# Optimum dummy-word-line potential at a string edge

**The statement.** At the edge of a NAND string, a dummy gate of length $L$ lies between two gates whose effective potentials differ by $V>0$. The channel under all three is depleted and has electrostatic length $\ell$. Under the premises below, the largest axial field in the channel is least when the effective potential of the dummy lies halfway between those of its neighbours, and it then equals

$$E_{\min}=\frac{V}{4\ell}\left(1+e^{-L/\ell}\right).$$

**1. At "depleted channel": the premises.** The channel is a cylindrical semiconductor shell along $x$, with radii $r_1<r_2$, cross-section $A=\pi(r_2^2-r_1^2)$ and permittivity $\varepsilon_s$. A dielectric of permittivity $\varepsilon_d$ fills the space from $r_2$ to the gates at $r_3$. Units are SI, and a prime means $d/dx$. The model, and with it the range of validity, is fixed by five premises.

- The channel potential $\phi(x)$ is uniform over the cross-section of the shell.
- The field in the gate dielectric is radial. The core inside $r_1$ is uncharged and carries no axial flux.
- The channel holds no mobile charge. It may hold a fixed charge $\lambda_c$ per unit length, and the dielectric may hold a trapped sheet of charge $\lambda_t$ per unit length at radius $r_t$.
- The gates adjoin without gaps. The dummy covers $0<x<L$, and its neighbours extend to $x\to\pm\infty$. Gate voltage, flat-band voltage and charges are constant along each gate.
- The potential $\phi$ is bounded.

**2. At "electrostatic length": where it comes from.** Let $\Phi$ be the outward displacement flux per unit length through the cylinder $r=r_2$. By Gauss's law the radial field is $\Phi/(2\pi\varepsilon_d r)$ inside the trapped sheet and $(\Phi+\lambda_t)/(2\pi\varepsilon_d r)$ outside it. A gate at voltage $V_G$ has electrostatic potential $V_G-V_{FB}$, which defines the flat-band voltage $V_{FB}$. Integrating the field from $r_2$ to $r_3$ gives

$$\phi-(V_G-V_{FB})=\frac{\Phi}{C}+\frac{\lambda_t}{2\pi\varepsilon_d}\ln\frac{r_3}{r_t},\qquad C=\frac{2\pi\varepsilon_d}{\ln(r_3/r_2)},$$

where $C$ is the gate capacitance per unit length.

Now apply Gauss's law to a slice of radius $r_2$ and thickness $dx$. The axial field is $E_x=-\phi'$, so the net flux out of the two end faces is $-\varepsilon_sA\,\phi''dx$. The flux through the side is $\Phi\,dx$ and the enclosed charge is $\lambda_c\,dx$. Hence

$$-\varepsilon_sA\,\phi''+\Phi=\lambda_c .$$

Eliminating $\Phi$ between the two relations and dividing by $C$ leaves

$$\ell^2\phi''=\phi-U(x),\qquad \ell^2=\frac{\varepsilon_sA}{C}=\frac{\varepsilon_s}{2\varepsilon_d}\left(r_2^2-r_1^2\right)\ln\frac{r_3}{r_2}. \tag{1}$$

**3. At "potential": which one is meant.** The source term in (1) is the effective gate potential

$$U=V_G-\Delta,\qquad \Delta=V_{FB}-\frac{\lambda_c}{C}-\frac{\lambda_t}{2\pi\varepsilon_d}\ln\frac{r_3}{r_t}. \tag{2}$$

Setting $\phi''=0$ in (1) shows that $U$ is the potential the channel takes where it is uniform along $x$. Equation (1) is unchanged when the same constant is added to $\phi$ and $U$, so we measure both from the effective potential of the left neighbour:

$$U(x)=\begin{cases}0,&x<0,\\ U_d,&0<x<L,\\ V,&x>L.\end{cases}$$

The dummy potential $U_d$ is the quantity to be chosen. It may be any real number.

**4. At "abrupt": what jumps and what does not.** The function $U$ jumps at $x=0$ and $x=L$, but the right side of (1) stays bounded. Its integral over a shrinking interval around a jump therefore tends to zero, so $\phi'$ is continuous there, and so is $\phi$.

These matching conditions determine the solution uniquely. The difference of two solutions obeys $\ell^2\phi''=\phi$ and has a continuous value and slope, so it has the form $ae^{x/\ell}+be^{-x/\ell}$ on the whole line. Boundedness forces $a=b=0$.

**5. At the solution: one step first.** Let $U$ rise from 0 to 1 at $x=0$. The bounded solution is $ae^{x/\ell}$ on the left and $1-be^{-x/\ell}$ on the right. Continuity of the value requires $a=1-b$, and continuity of the slope requires $a=b$. Thus $a=b=1/2$, and the step response and its slope are

$$s(x)=\begin{cases}\tfrac12e^{x/\ell},&x<0,\\ 1-\tfrac12e^{-x/\ell},&x>0,\end{cases}\qquad s'(x)=\frac{e^{-|x|/\ell}}{2\ell}.$$

Without a dummy, the whole difference $V$ forms one step, and the peak field is

$$E_0=\frac{V}{2\ell}.$$

The factor 2 arises because half of the potential change takes place on each side of the step.

**6. At the solution: two steps.** The actual $U(x)$ is a step of height $U_d$ at $x=0$ plus a step of height $V-U_d$ at $x=L$. Equation (1) is linear, so

$$\phi(x)=U_d\,s(x)+(V-U_d)\,s(x-L)$$

solves it, and by comment 4 there is no other bounded solution. Write $G=\phi'=-E_x$, so that $|G|$ is the magnitude of the axial field. Then

$$G(x)=\frac{U_d\,e^{-|x|/\ell}+(V-U_d)\,e^{-|x-L|/\ell}}{2\ell}. \tag{3}$$

With the overlap factor $\kappa=e^{-L/\ell}$, which lies between 0 and 1, the values at the two edges are

$$G(0)=\frac{U_d+\kappa(V-U_d)}{2\ell},\qquad G(L)=\frac{\kappa U_d+(V-U_d)}{2\ell}. \tag{4}$$

Each edge carries the full field of its own step and the fraction $\kappa$ of the peak field of the other step.

**7. At "largest": why the two edges suffice.** For $x<0$, equation (3) reduces to $G(0)e^{x/\ell}$, and for $x>L$ to $G(L)e^{-(x-L)/\ell}$. Outside the dummy, $|G|$ therefore does not exceed its value at the nearer edge.

Under the dummy $U$ is constant, so differentiating (1) gives $\ell^2G''=G$. It follows that

$$(G^2)''=2(G')^2+\frac{2G^2}{\ell^2}\ge0 .$$

The function $G^2$ is thus convex on $0\le x\le L$ and takes its maximum at an end of the interval. Whatever the signs of the two steps, the largest field in the whole channel is

$$E_{\max}=\max\bigl(|G(0)|,\,|G(L)|\bigr).$$

**8. At "minimised at the halfway potential": the proof.** Put $U_d=V/2+\delta$. Equations (4) become

$$G(0)=\frac{V(1+\kappa)}{4\ell}+\frac{(1-\kappa)\,\delta}{2\ell},\qquad G(L)=\frac{V(1+\kappa)}{4\ell}-\frac{(1-\kappa)\,\delta}{2\ell}.$$

Their sum does not depend on $\delta$: what the dummy bias removes from one edge, it adds to the other. For real $a$ and $b$ we have $\max(|a+b|,|a-b|)=|a|+|b|$, because in one of the two combinations the terms have the same sign. Therefore

$$E_{\max}=\frac{V(1+\kappa)}{4\ell}+\frac{1-\kappa}{2\ell}\,|\delta| . \tag{5}$$

Since $\kappa<1$, the second term is positive unless $\delta=0$. The minimum is unique:

$$\boxed{U_d=\frac V2,\qquad E_{\min}=\frac{V}{4\ell}\left(1+e^{-L/\ell}\right)} \tag{6}$$

The minimum is a corner of (5), at which the largest field passes from one edge to the other. A bias error thus raises the field in first order. By (5), keeping $E_{\max}\le(1+\eta)E_{\min}$ for a chosen fraction $\eta$ requires

$$|\delta|\le\frac{\eta V}{2}\,\frac{1+\kappa}{1-\kappa}=\frac{\eta V}{2}\coth\frac{L}{2\ell}. \tag{7}$$

**9. At the factor $1+e^{-L/\ell}$: what the dummy gains.** Relative to a single step,

$$\frac{E_{\min}}{E_0}=\frac{1+\kappa}{2}.$$

The ratio tends to 1 for $L/\ell\to0$, where the two steps merge. It tends to $1/2$ for $L/\ell\to\infty$, where they no longer overlap. Subtracting $E_0$ from (5) gives

$$E_{\max}-E_0=\frac{1-\kappa}{2\ell}\left(|\delta|-\frac V2\right),$$

so the dummy lowers the peak field if $0<U_d<V$ and raises it if $U_d<0$ or $U_d>V$.

**10. At the field profile: where the potential changes.** At the optimum, equation (3) under the dummy reads

$$G(x)=\frac{V}{2\ell}\,e^{-L/2\ell}\cosh\frac{x-L/2}{\ell},$$

with equal maxima at the edges and the value $Ve^{-L/2\ell}/(2\ell)$ at the centre. For any $U_d$, each exponential in (3) integrates over the dummy to $\ell(1-\kappa)$, so

$$\phi(L)-\phi(0)=\frac V2\,(1-\kappa).$$

Less than half of $V$ falls under the dummy. The remainder falls under its neighbours.

**11. At "word-line potential": the voltage to apply.** Label the neighbours 1 and 2. The halfway condition is $U_d=(U_1+U_2)/2$ for any choice of zero, and (2) turns it into

$$V_{G,d}=\frac{V_{G,1}+V_{G,2}}{2}+\Delta_d-\frac{\Delta_1+\Delta_2}{2}. \tag{8}$$

The optimum applied voltage is the mean of the neighbouring voltages when the offset of the dummy equals the mean of their offsets. Trapped electrons of areal density $n_t$ give $\lambda_t=-2\pi r_t\,q\,n_t$, with $q$ the elementary charge. If they lie under the dummy and the neighbours are unchanged, they raise $\Delta_d$, and hence the optimum voltage, by

$$\Delta_t=\frac{q\,n_t\,r_t}{\varepsilon_d}\ln\frac{r_3}{r_t}. \tag{9}$$

**12. At the numbers: a short dummy gate.** Take $L$ = 20 nm, with the left neighbour at 0 V and the right neighbour at 6 V. The three gates have equal offsets to begin with, so $V$ = 6 V. The assumed parameters of the model string are the radii $r_1$ = 20 nm, $r_2$ = 30 nm and $r_3$ = 42 nm, and the relative permittivities 12 for the channel and 4 for the dielectric. The results below belong to this model.

Equation (1) gives $\ell$ = 15.9 nm, comparable to the gate length: $L/\ell$ = 1.26 and $\kappa$ = 0.284. Equations (4) and (5) give the following fields in MV/cm.

| $U_d/V$ | $G(0)$ | $G(L)$ | $E_{\max}$ |
|---|---|---|---|
| $0$ | 0.54 | 1.89 | 1.89 |
| $1/4$ | 0.87 | 1.55 | 1.55 |
| $1/2$ | 1.21 | 1.21 | 1.21 |
| $3/4$ | 1.55 | 0.87 | 1.55 |
| $1$ | 1.89 | 0.54 | 1.89 |

The optimum dummy voltage is 3.00 V. It lowers the peak field from 1.89 to 1.21 MV/cm, a reduction of 35.8 %. The overlap of the two steps keeps this above the long-gate limit $V/(4\ell)$ = 0.944 MV/cm. The field at the centre of the dummy is 1.01 MV/cm, and the channel potential changes by 2.15 V along the dummy. By (7), the peak field stays within 5 % of its minimum for bias errors up to 0.269 V in either direction.

The dummy potential $U_d$ is varied in the figure, which shows the peak field (5) for $L$ = 10, 20 and 40 nm at fixed $V$ = 6 V and $\ell$ = 15.9 nm. Each curve has its minimum in a corner at $U_d=V/2$ and lies below the single-step field $E_0$ only for $0<U_d<V$. A longer dummy brings the minimum closer to $V/(4\ell)$, but its field rises more steeply with a bias error.

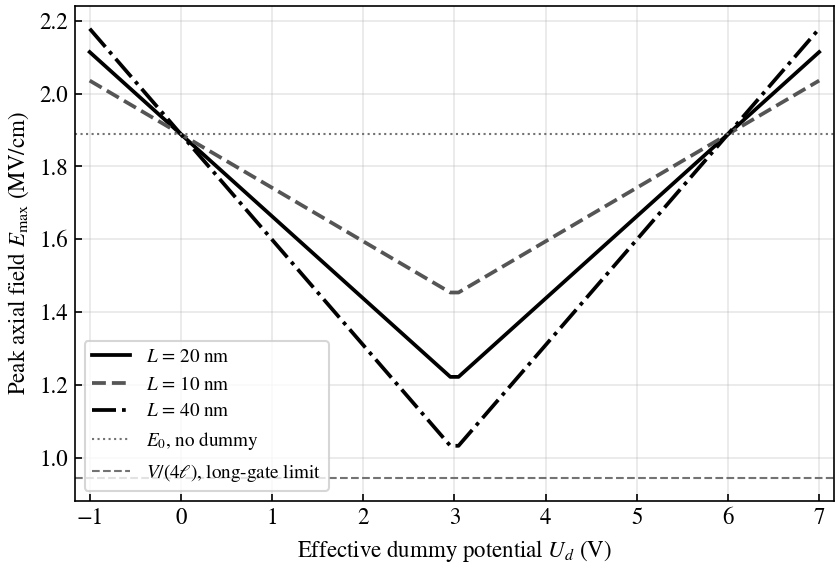

Now let the dummy trap an assumed 2.0 × 10¹² electrons per cm² at an assumed radius $r_t$ = 36 nm. Equation (9) gives $\Delta_t$ = 0.502 V. At an unchanged applied voltage, $\delta=-\Delta_t$, and the field at the edge $x=L$ rises to 1.33 MV/cm. By (8), raising the dummy word line to 3.50 V restores the minimum of 1.21 MV/cm.